# Moving a closed-shell contact apart

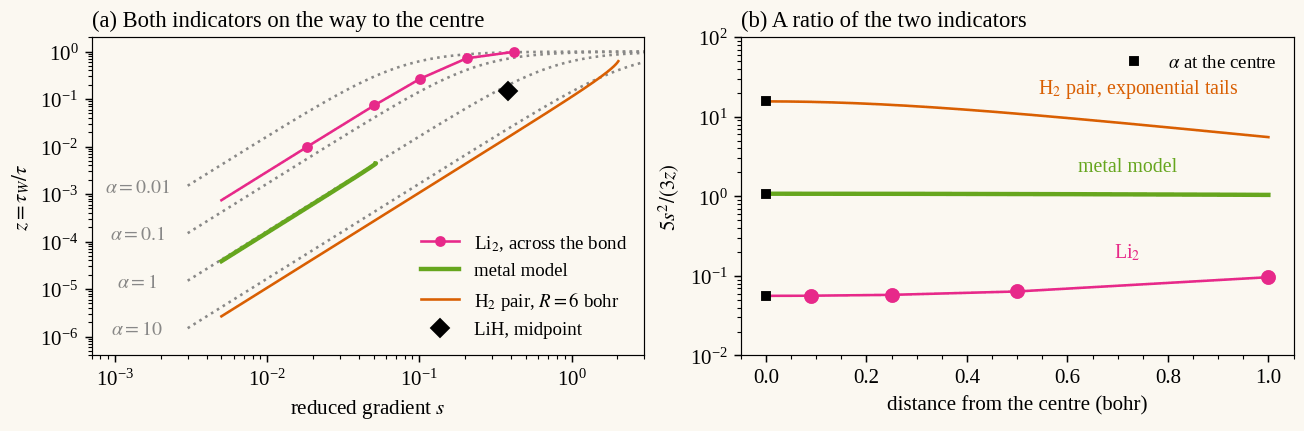

Two parallel H₂ molecules, their centres 6 bohr apart, give the orange curve. It models the contact with exponential orbital tails, using parameters from Hartree–Fock calculations. The curve follows the electrons from near the midpoint outwards, along the line joining the molecules.

Here $s$ is the reduced density gradient and $z=\tau_W/\tau$, where $\tau$ is the kinetic energy density and $\tau_W=|\nabla n|^2/(8n)$ for density $n$. The third indicator is $\alpha=(\tau-\tau_W)/\tau_{\rm unif}$, with $\tau_{\rm unif}$ the value for a uniform gas of the same density.

Now pull the molecules apart to 8 bohr. In the same Hartree–Fock treatment, $\alpha$ at the midpoint grows by a factor of 3.2. **At roughly what $s$ does the new curve cross $z=10^{-4}$ in panel (a)?**

- **A.** 0.02
- **B.** 0.03
- **C.** 0.05
- **D.** 0.1

## Answer: C

Follow any dotted line through its straight part and count the decades gained in $z$ for one decade in $s$. Then step down from one dotted line to the next at fixed $s$: ten times the $\alpha$ costs one decade in $z$. Together these give

$$z\simeq\frac{5s^2}{3\alpha}\qquad (z\ll1).$$

At fixed $z$, therefore, $s\propto\sqrt{\alpha}$. The orange crossing at $z=10^{-4}$ moves right by $\sqrt{3.2}\approx1.8$, which lands near 0.05. Using the midpoint value of $\alpha$ is safe here, because the crossing lies very close to the midpoint, where the orange curve in panel (b) is still flat.

A larger basis set raises the growth in $\alpha$ to about a factor of 4. The crossing then moves to about 0.06, still closest to C.

## Why the others fail

**A** shifts the curve the wrong way. A larger $\alpha$ lowers $z$ at a given $s$, so a stronger gradient is needed to reach the same $z$.

**B** is the crossing already drawn for 6 bohr. It would stay put if the limits of $s$ and $z$ fixed the whole approach to the midpoint. Both do vanish there at either separation, but the ratio $s^2/z$ tends to $3\alpha/5$, and that changes. This is why an exchange enhancement factor that is continuous in $s$ and $z$ must give both midpoints the same value, while one built on $s$ and $\alpha$ can tell them apart.

**D** applies the full factor of 3.2 horizontally. That factor belongs to the vertical direction: it is how far $z$ drops at fixed $s$. On lines this steep, the sideways shift is only half as long in decades.